Dear colleague,

When KCl runs ahead of LiCl in your tube, the concentration of the LiCl behind the moving boundary is fixed by the KCl that stood there before. Without diffusion, each point of the tube keeps the value of a certain weighted sum of concentrations, whatever current flows. I derive this sum first, then the volume swept by the boundary, the adjusted concentration and the condition for the boundary to sharpen itself.

\section*{Premises and conventions}

The tube has a uniform cross-section $A$ and lies along $x$. All quantities are uniform over the cross-section. The solvent is at rest, the salts are fully dissociated, and no ion is created or consumed between the electrodes. Diffusion is left out, so ions move by drift in the field $E(x,t)$ alone.

Ion $i$ has charge number $z_i$, with its sign, and amount concentration $c_i(x,t)$. Its electrical mobility $m_i>0$ is its drift speed per unit field, and I take it as independent of composition, place and time. Cations drift along the field and anions against it, so the molar flux density towards larger $x$ is
\begin{equation}
J_i=\frac{z_i}{|z_i|}\,m_i c_i E .
\label{flux}
\end{equation}
The solution is electrically neutral at every point:
\begin{equation}
\sum_i z_i c_i=0 .
\label{neutral}
\end{equation}
With $F$ the Faraday constant, the current density is
\begin{equation}
j=F\sum_i z_iJ_i=\kappa E,\qquad \kappa=F\sum_i|z_i|m_ic_i .
\label{current}
\end{equation}
I take $j>0$, so that $E>0$ and cations move towards larger $x$.

For two fixed planes $x_1<x_2$ between the electrodes, conservation of ion $i$ reads
\begin{equation}
\frac{d}{dt}\int_{x_1}^{x_2}c_i\,dx=J_i(x_1,t)-J_i(x_2,t).
\label{balance}
\end{equation}
I use the integral form because it also holds when a concentration jumps somewhere between the planes. Where the concentrations are smooth, it becomes $\partial c_i/\partial t=-\partial J_i/\partial x$.

Multiply (\ref{balance}) by $z_i$ and sum. The left side vanishes by (\ref{neutral}), so $j(x_1,t)=j(x_2,t)$. The current density is therefore the same at every $x$, and (\ref{current}) gives the local field as $E=j/\kappa$.

\section*{The regulating function}

Divide (\ref{balance}) by $m_i$, multiply by $|z_i|$ and sum over all ions. The mobility in the flux cancels, and $|z_i|$ times the sign of $z_i$ is $z_i$:
\begin{equation}
\frac{d}{dt}\int_{x_1}^{x_2}\sum_i\frac{|z_i|c_i}{m_i}\,dx
=\Bigl[E\sum_i z_ic_i\Bigr]_{x_1}-\Bigl[E\sum_i z_ic_i\Bigr]_{x_2}=0 .
\label{omegabalance}
\end{equation}
Both brackets vanish by neutrality. The planes were arbitrary, so the integrand itself cannot change with time:
\begin{equation}
\omega(x)=\sum_i\frac{|z_i|c_i(x,t)}{m_i}\quad\mbox{is independent of } t .
\label{omega}
\end{equation}
This is the Kohlrausch regulating function. The initial filling of the tube fixes $\omega$ at each $x$. The current can exchange one ion for another there, but the new mixture must have the old $\omega$. The derivation places no condition on how $j$ varies with time.

\section*{The volume swept by the boundary}

At $t=0$ let the leading salt fill $x>0$ at uniform concentration, and let the following salt fill $x<0$. The leading cation, index $l$, has charge number $z$ and concentration $c_l$. The following solution contains none of it. Suppose for now that the boundary between the two cations stays sharp; the condition for this is derived below.

The transport number $t_l$ is the fraction of the current that the leading cation carries in its own solution:
\begin{equation}
t_l=\frac{zFJ_l}{j}.
\label{tdef}
\end{equation}
By (\ref{flux}) and (\ref{current}), it is a ratio of terms $|z_i|m_ic_i$. It is therefore constant in the uniform leading solution.

Choose a plane $x_2$ ahead of the boundary, and count the leading cations between $x=0$ and $x_2$ after a charge $Q$ has passed. None has entered through $x=0$, because the solution behind that plane has none to supply. The amount that has left through $x_2$ is $t_lQ/(zF)$. If the boundary has swept the volume $V$, the amount missing between the planes is $c_lV$. Equating the two amounts gives
\begin{equation}
t_l=\frac{z\,c_l\,F\,V}{Q}.
\label{volume}
\end{equation}
You can thus obtain the transport number of the leading cation from a concentration, a volume and a charge.

\section*{The adjusted concentration}

Now let both salts be univalent with a common anion, index $a$, and let $f$ denote the following cation. In a solution of one such salt the cation and anion concentrations are equal. Its transport number then follows from (\ref{flux}), (\ref{current}) and (\ref{tdef}):
\begin{equation}
t_k=\frac{m_k}{m_k+m_a},\qquad k=l,f .
\label{tk}
\end{equation}
The regulating function of the same solution is
\begin{equation}
\omega=c_k\Bigl(\frac1{m_k}+\frac1{m_a}\Bigr)
=c_k\,\frac{m_k+m_a}{m_km_a}=\frac{c_k}{m_a t_k}.
\label{omegasalt}
\end{equation}

Consider a point that the boundary has passed. It held leading salt with $\omega=c_l/(m_at_l)$ and now holds following salt with $\omega=c_f/(m_at_f)$. By (\ref{omega}) the two values are equal:
\begin{equation}
\frac{c_f}{c_l}=\frac{t_f}{t_l}.
\label{ratio}
\end{equation}

A count of following cations confirms this without using $\omega$. After the charge $Q$, the amount $t_fQ/F$ has crossed $x=0$, and all of it lies in the swept volume, so $c_fV=t_fQ/F$. Equation (\ref{volume}) with $z=1$ gives $c_lV=t_lQ/F$. The quotient of the two relations is (\ref{ratio}).

The concentration $c_0$ with which you filled the space $x<0$ does not enter (\ref{ratio}). In that space $\omega$ keeps the value $c_0/(m_at_f)$, so the following salt stays at $c_0$. If $c_0$ differs from $c_f$, a step in the concentration of the following salt remains at $x=0$. The step does not move, because the cation flux density is $t_fj/F$ on both of its sides.

The speed of the moving boundary follows from (\ref{volume}) with $V=Avt$ and $Q=Ajt$ at constant current:
\begin{equation}
v=\frac{t_l\,j}{F c_l}=\frac{j}{F m_a\omega}.
\label{speed}
\end{equation}
Here $\omega$ is the value in the space $x>0$. The cations on each side of the boundary move with it, so $v=m_lE_l=m_fE_f$, where $E_l$ and $E_f$ are the fields in the two solutions. Hence
\begin{equation}
\frac{E_f}{E_l}=\frac{m_l}{m_f}\equiv r .
\label{fields}
\end{equation}
If the leading ion is the faster one, $r>1$ and the field is stronger behind the boundary. A leading cation that strays into the following solution then drifts at $m_lE_f=rv$ and catches up. A following cation that strays ahead drifts at $m_fE_l=v/r$ and is overtaken.

\section*{A mixed zone of any composition}

The argument with stray ions treats small admixtures. For a zone in which both cations are present in comparable amounts, let $t_l$ and $t_f$ keep their meaning (\ref{tk}) for the separate salts. Neutrality gives $c_a=c_l+c_f$, and the regulating function becomes
\begin{equation}
\omega=\frac{c_l}{m_at_l}+\frac{c_f}{m_at_f}.
\label{omegamix}
\end{equation}
Let the zone lie in the space $x>0$, where $\omega$ is uniform. One variable then describes its composition, namely the share of the leading cation in $\omega$:
\begin{equation}
\theta=\frac{c_l}{m_at_l\,\omega},\qquad 1-\theta=\frac{c_f}{m_at_f\,\omega}.
\label{theta}
\end{equation}
Pure following solution has $\theta=0$, and pure leading solution has $\theta=1$.

Since $m_k+m_a=m_k/t_k$, the conductivity is
\begin{equation}
\kappa=F\Bigl(\frac{m_lc_l}{t_l}+\frac{m_fc_f}{t_f}\Bigr)
=Fm_a\omega\,\bigl[m_l\theta+m_f(1-\theta)\bigr].
\label{kappa}
\end{equation}
Insert $E=j/\kappa$ and $c_l=m_at_l\omega\theta$ into the flux density $J_l=m_lc_lE$, and divide by $m_at_l\omega$. With (\ref{speed}) this gives
\begin{equation}
\frac{J_l}{m_at_l\omega}=v\,g(\theta),\qquad
g(\theta)=\frac{r\theta}{1+(r-1)\theta}.
\label{g}
\end{equation}
Conservation of the leading cation in a smooth profile is therefore
\begin{equation}
\frac{\partial\theta}{\partial t}+v\,g'(\theta)\,\frac{\partial\theta}{\partial x}=0,
\qquad g'(\theta)=\frac{r}{[1+(r-1)\theta]^2}.
\label{pde}
\end{equation}
A point of fixed composition $\theta$ moves at $-(\partial\theta/\partial t)/(\partial\theta/\partial x)=v\,g'(\theta)$. At constant current each composition thus has its own constant speed. The speed is $rv$ for $\theta\to0$ and $v/r$ for $\theta\to1$, in agreement with the stray ions.

Let $\theta$ rise with $x$ from 0 to 1 across the zone. For $r>1$, $g'$ falls as $\theta$ rises, so compositions at the rear move faster than those in front. Where they meet, a jump forms from $\theta_1$ behind to $\theta_2>\theta_1$ in front. Let it move at speed $s$. Between two planes close to the jump on either side, the integral of $\theta$ changes at the rate $s(\theta_1-\theta_2)$, and the net inflow is $v[g(\theta_1)-g(\theta_2)]$. Hence
\begin{equation}
s=v\,\frac{g(\theta_2)-g(\theta_1)}{\theta_2-\theta_1}
=\frac{r\,v}{[1+(r-1)\theta_1]\,[1+(r-1)\theta_2]}.
\label{jump}
\end{equation}
A complete jump, with $\theta_1=0$ and $\theta_2=1$, has $s=v$, as it must.

\section*{When the boundary sharpens itself}

Take $r>1$ and a mixed zone of nonzero width, and compare the speeds of its two edges.

\begin{itemize}
\item Rear edge: if $\theta$ starts continuously from 0, the edge moves at $rv>v$. If it starts with a jump to $\theta_2<1$, (\ref{jump}) gives $s=rv/[1+(r-1)\theta_2]>v$.
\item Front edge: if $\theta$ reaches 1 continuously, the edge moves at $v/r<v$. If it reaches 1 by a jump from $\theta_1>0$, (\ref{jump}) gives $s=v/[1+(r-1)\theta_1]<v$.
\end{itemize}

In every case the rear edge gains on the front edge. The zone narrows as long as it has any width, while a complete jump travels on unchanged at $v$. This is the self-sharpening of the boundary, and its condition is $m_l>m_f$.

For $r=1$, $g'=1$ for every $\theta$, and a mixed zone keeps its shape. For $r<1$, $g'$ rises with $\theta$, and the compositions move apart. Start with a narrow ramp at $x=0$. After a time $t$ each composition has advanced by $v\,g'(\theta)\,t$. In the limit of zero initial width, $x=v\,g'(\theta)\,t$, which is solved by
\begin{equation}
\theta=\frac{1-\sqrt{rvt/x}}{1-r},\qquad rvt\le x\le \frac{vt}{r}.
\label{fan}
\end{equation}
The mixed zone then has the width $vt(1/r-r)$, which grows in proportion to time. With the slower cation in front, even an initially sharp boundary spreads without any diffusion.

\section*{KCl leading, LiCl following}

For the illustration I use a model electrolyte with assumed mobilities of 0.075 mm$^2$\,V$^{-1}$\,s$^{-1}$ for K$^+$, 0.04 mm$^2$\,V$^{-1}$\,s$^{-1}$ for Li$^+$ and 0.08 mm$^2$\,V$^{-1}$\,s$^{-1}$ for Cl$^-$. The results below belong to this model. Let the tube have a cross-section of 10 mm$^2$. Fill it with KCl at 100 mol\,m$^{-3}$ in front and LiCl at 80 mol\,m$^{-3}$ behind, and pass 2 mA for 1800 s.

Equation (\ref{tk}) gives the transport numbers
\begin{equation}
t_{\mathrm{K}}=0.484,\qquad t_{\mathrm{Li}}=0.333.
\end{equation}
The charge passed is $Q=3.60$ C, and (\ref{volume}) with $z=1$ gives the swept volume
\begin{equation}
V=\frac{t_{\mathrm{K}}\,Q}{F\,c_{\mathrm{K}}}=181\ \mathrm{mm^3}.
\end{equation}
The boundary has therefore advanced by 18.1 mm. In the swept part of the tube, (\ref{ratio}) fixes the LiCl concentration at
\begin{equation}
c_{\mathrm{Li}}=c_{\mathrm{K}}\,\frac{t_{\mathrm{Li}}}{t_{\mathrm{K}}}
=68.9\ \mathrm{mol\,m^{-3}}.
\end{equation}
Behind the starting plane the LiCl remains at 80 mol\,m$^{-3}$, so a stationary concentration step marks where the boundary began.

The field is 134 V\,m$^{-1}$ in the KCl and 251 V\,m$^{-1}$ in the adjusted LiCl. Their ratio is $r=1.88$, which exceeds 1, so the boundary sharpens itself. A K$^+$ ion left behind in the adjusted LiCl drifts at 1.88 times the boundary speed until it rejoins the KCl.

The speed of a fixed composition in a mixed zone, divided by the speed $v$ of the sharp boundary, is plotted against $\theta$ for K$^+$ leading, with $r=1.88$, and for the reversed order, with $r=0.533$, both at constant current and uniform $\omega$. With K$^+$ in front the curve falls from above 1 to below 1, so the rear of the zone catches up with its front. With Li$^+$ in front it rises, and the zone spreads.

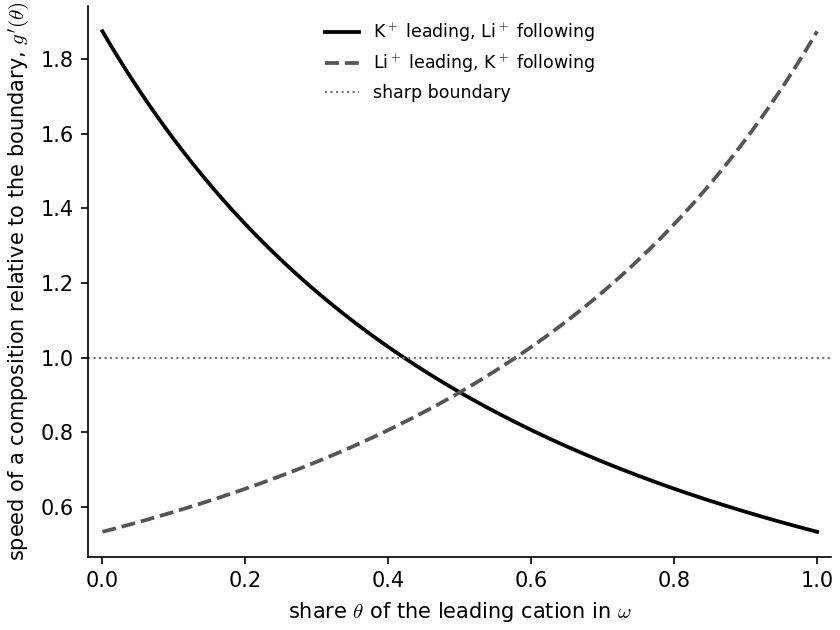

